Why does the tip shape drop out of the contact stiffness S = 2Er√(A/π)?

I want to find the contact area of an axisymmetric indenter tip by pressing it on a fused-silica block and taking the unloading slope S = dP/dh. The formula I am to use is S = 2Er√(A/π), with A the projected contact area and Er the reduced modulus. But the load P grows as h² for a cone and as h^(3/2) for a paraboloid, and in both cases the contact shrinks while I unload. How can one formula without the profile in it cover both? What has to be assumed, and how is it derived?

Answer

A small change of depth changes the pressure by the distribution of a flat circular punch that has the current contact radius. The profile decides which radius belongs to which depth, and the radius then fixes the stiffness. To prove this, we solve the flat punch, build the solution for a general convex profile from flat punches, and differentiate.

Premises and conventions

(a) Specimen and indenter are homogeneous, isotropic and linearly elastic, with Young's moduli E₁, E₂ > 0 and Poisson's ratios ν₁, ν₂ between −1 and 1/2. Loading is quasi-static.

(b) The contact is small compared with both bodies and the surface slopes in it are small. Each body is therefore treated as a half-space, and the contact conditions are imposed on the normal displacements at the undeformed radial position r.

(c) There is neither friction nor adhesion. The surfaces exchange a normal pressure p ≥ 0.

(d) At first touch the gap between the surfaces is an axisymmetric function f(r), not identically zero, with f(0) = 0, f′ ≥ 0 and a continuous f″ ≥ 0. Derivatives at r = 0 are one-sided, so a cone is included. On a flat specimen f is the tip profile.

The load P is positive in compression. The depth h is the approach of points far from the contact in the two bodies, counted from first touch; it contains no deflection of the instrument frame. Each surface displacement is positive into its own body, and w(r) is the sum of the two. I write ∫[u,v] for an integral from u to v.

The gap under load is

z(r) = f(r) + w(r) − h.

The surfaces cannot interpenetrate, and the pressure vanishes where they are apart. The problem is thus to find p such that everywhere

p ≥ 0,  z ≥ 0,  p z = 0.  (1)

Step 1. The two compliances add

By Boussinesq's solution for a half-space obeying (a), a normal point force F displaces the surface at distance s by (1 − ν²)F/(πEs). Both bodies carry the same pressure, by action and reaction. Superposing point forces and adding the two displacements gives

w = (1/(πEr)) ∬ (p/s) dA,  (2)

where s is the distance from the element dA to the point at which w is wanted, and

1/Er = (1 − ν₁²)/E₁ + (1 − ν₂²)/E₂.  (3)

The four elastic constants enter the problem through this one combination.

Step 2. The flat punch

Consider, on a disc of radius b, the pressure per unit displacement

q(r; b) = Er/(π√(b² − r²)) for r < b,  (4)

with q = 0 outside. To evaluate (2), use polar coordinates (s, φ) centred on the field point, which lies at distance r from the axis, and measure φ from the direction towards the axis. Then dA = s ds dφ, and the factor s cancels the 1/s. Join opposite rays into full lines, so that 0 ≤ φ < π. What remains is the integral of q along each line, followed by an integral over φ.

A line passes the axis at distance r sin φ. If it cuts the disc, it does so in a chord of half-length c, with c² = b² − r² sin²φ. At distance t from the midpoint of the chord, the square root in (4) equals √(c² − t²). The line integral is

(Er/π) ∫[−c,c] dt/√(c² − t²) = Er,

whatever the length of the chord. By (2), the displacement is therefore 1/π times the range of directions φ whose lines cut the disc. For r ≤ b that range is π. For r > b the condition r sin φ < b leaves a range 2 arcsin(b/r). The displacement produced by q is

W(r; b) = 1 for r ≤ b,
W(r; b) = (2/π) arcsin(b/r) for r > b.  (5)

The force that goes with it is

∫[0,b] q(r; b) 2πr dr = 2Er b.  (6)

So the pressure q δ pushes the whole disc in by the same amount δ and carries the load 2Er b δ. A flat punch of radius b has the stiffness 2Er b.

Step 3. A convex profile as a sum of flat punches

Define from the profile the function

g(b) = b ∫[0,b] f′(x) dx/√(b² − x²) = b ∫[0,π/2] f′(b sin θ) dθ,  (7)

where the second form follows from x = b sin θ. Then g(0) = 0, and

g′(b) = ∫[0,π/2] {f′(b sin θ) + b sin θ f″(b sin θ)} dθ ≥ g(b)/b ≥ 0

by (d). Hence g′ > 0 wherever g > 0. Moreover, g(b)/b does not decrease and is positive for large enough b, so g grows without bound. Each depth h > 0 therefore defines one radius a through

h = g(a).  (8)

As a trial solution, add up flat punches of all radii b from 0 to a, the one of radius b being pushed in by g′(b) db. Since (2) is linear, equations (4) to (6) give

p(r) = (Er/π) ∫[r,a] g′(b) db/√(b² − r²) for r < a,  (9)

w(r) = ∫[0,a] g′(b) W(r; b) db,  (10)

P = 2Er ∫[0,a] b g′(b) db.  (11)

The pressure is positive for r < a and zero for r > a. To satisfy (1), it remains to show that the gap is closed inside this circle and open outside it.

Step 4. The trial solution meets the contact conditions

We first need the inverse of (7). Insert the first form of (7) in the integral below and exchange the order of integration, which is allowed because the integrand is non-negative:

∫[0,r] g(b) db/√(r² − b²) = ∫[0,r] f′(x) J dx,

J = ∫[x,r] b db/√((r² − b²)(b² − x²)).

The substitution b² = x² + (r² − x²) sin²ψ turns the integrand of J into dψ, with ψ running from 0 to π/2. So J = π/2, and with f(0) = 0,

f(r) = (2/π) ∫[0,r] g(b) db/√(r² − b²).  (12)

Inside the circle, r ≤ a, split (10) at b = r and use (5):

w(r) = (2/π) ∫[0,r] g′(b) arcsin(b/r) db + g(a) − g(r).

Integration by parts turns the first term into g(r) minus the right side of (12), that is, into g(r) − f(r). Thus w = g(a) − f(r) = h − f(r), and z = 0.

Outside the circle, r > a, every punch contributes through the arcsine. Integration by parts gives

w(r) = (2/π) ∫[0,a] {g(a) − g(b)} db/√(r² − b²).

Add f(r) from (12), and subtract h written as (2/π) ∫[0,r] g(a) db/√(r² − b²). The contributions from 0 < b < a cancel, leaving

z(r) = (2/π) ∫[a,r] {g(b) − g(a)} db/√(r² − b²).

This is positive because g increases beyond a. All of (1) is satisfied, and the contact is the disc of radius a.

Step 5. There is no other solution

Suppose that pressures p₁ and p₂, with gaps z₁ and z₂, both satisfy (1) at the same h. Their displacements differ by w₁ − w₂ = z₁ − z₂. Since p₁z₁ = p₂z₂ = 0,

∬ (p₁ − p₂)(w₁ − w₂) dA = −∬ (p₁z₂ + p₂z₁) dA ≤ 0.

By Clapeyron's theorem, the left side is twice the strain energy that the pressure p₁ − p₂ would store in the two bodies. Under (a) this energy is positive unless p₁ = p₂. The solution is therefore unique, and P is a function of h that is the same on loading and unloading.

Step 6. The stiffness

Differentiate (11) and (8) with respect to a:

dP/da = 2Er a g′(a),  dh/da = g′(a).

For h > 0 we have g′(a) > 0, so we may divide. The factor g′(a), which carries the profile, cancels. With A = πa²,

S = dP/dh = 2Er a = 2Er√(A/π).  (13)

The change of contact radius with depth is included in this derivative. Differentiating (9) in the same way gives ∂p/∂h = q(r; a) for r < a, which is the flat-punch increment announced at the start.

Equation (13) holds under premises (a) to (d). If an earlier loading has left a permanent impression, it applies to the unloading provided those premises hold for that stage, with f taken as the gap between the tip and the unloaded impression. The shift in the origin of h does not alter dP/dh.

Your two shapes

For a cone, f = kr with slope k, equations (7), (8) and (11) give

h = πka/2,  P = (π/2)Er k a² = 2Er h²/(πk).

Hence S = 2P/h = 2Er a. The contact depth, defined as the height hc = f(a) of the contact edge above the apex, is 2h/π.

For a paraboloid, f = r²/(2R) with apex radius R, they give

h = a²/R,  P = 4Er a³/(3R) = (4/3)Er √R h^(3/2).

Hence S = 3P/(2h) = 2Er a, and hc = h/2. The load curves have different exponents and the same slope at equal contact radius.

Numerical illustration: area calibration

Represent the fused-silica block by a flat model solid with assumed E₁ = 70 GPa and ν₁ = 0.17, and the tip by a model solid with assumed E₂ = 1100 GPa and ν₂ = 0.1. Take the contact to be elastic throughout. The results below belong to this model. Equation (3) gives Er = 67.7 GPa.

Suppose the unloading slope reads S = 70 kN/m at a load P = 2 mN (made-up readings). Solving (13) for the size of the contact gives

a = S/(2Er) = 517 nm,

A = πS²/(4Er²) = 0.840 μm².

Since A varies as 1/Er², leaving the tip's compliance out of (3) would make the inferred area too small by 11.8 percent.

No profile was needed to find A, but the depth to which this area belongs does depend on the profile. A paraboloid that gives these readings has h = 3P/(2S) = 42.9 nm, R = a²/h = 6.24 μm and an edge slope a/R = 0.0829. A cone that gives them has h = 2P/S = 57.1 nm and k = 2h/(πa) = 0.0704. Both slopes are below 1/10, in keeping with (b). The contact depth is 21.4 nm for the paraboloid and 36.4 nm for the cone, and the contact area is 0.840 μm² for both.

The two load curves reach 2 mN at different depths, but their tangents there are parallel, because both contacts have the radius a = 517 nm and hence the slope S = 2Er a = 70 kN/m. The curves show P against h for the paraboloid with R = 6.24 μm and the cone with k = 0.0704, both at Er = 67.7 GPa, and the tangents are drawn down to zero load.

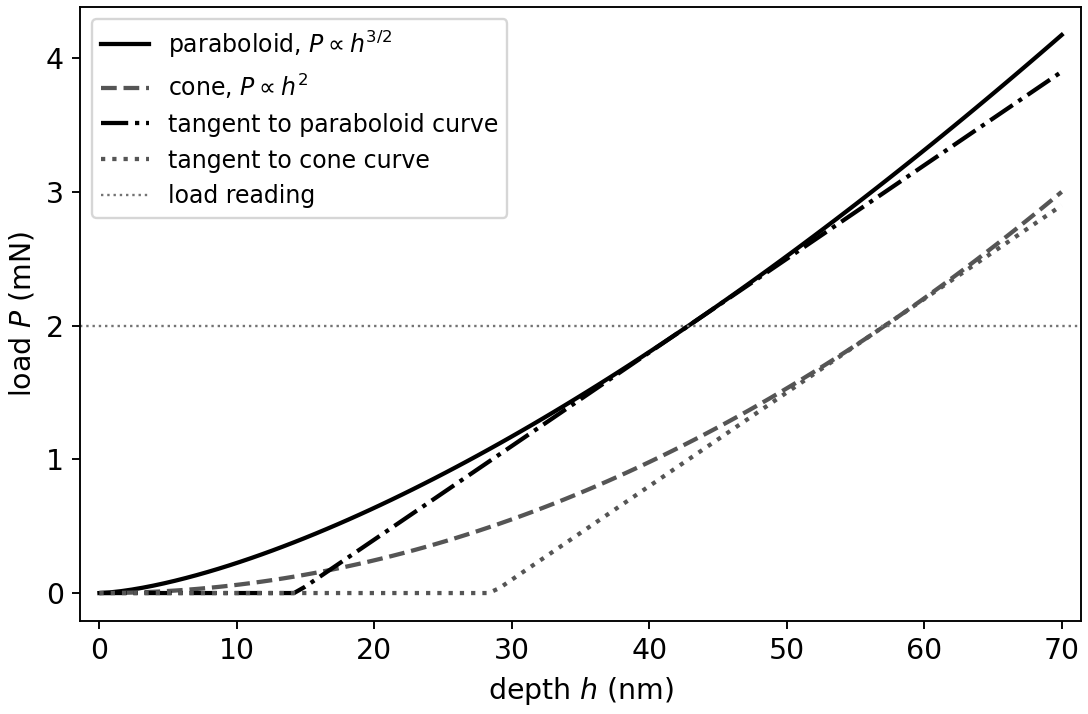

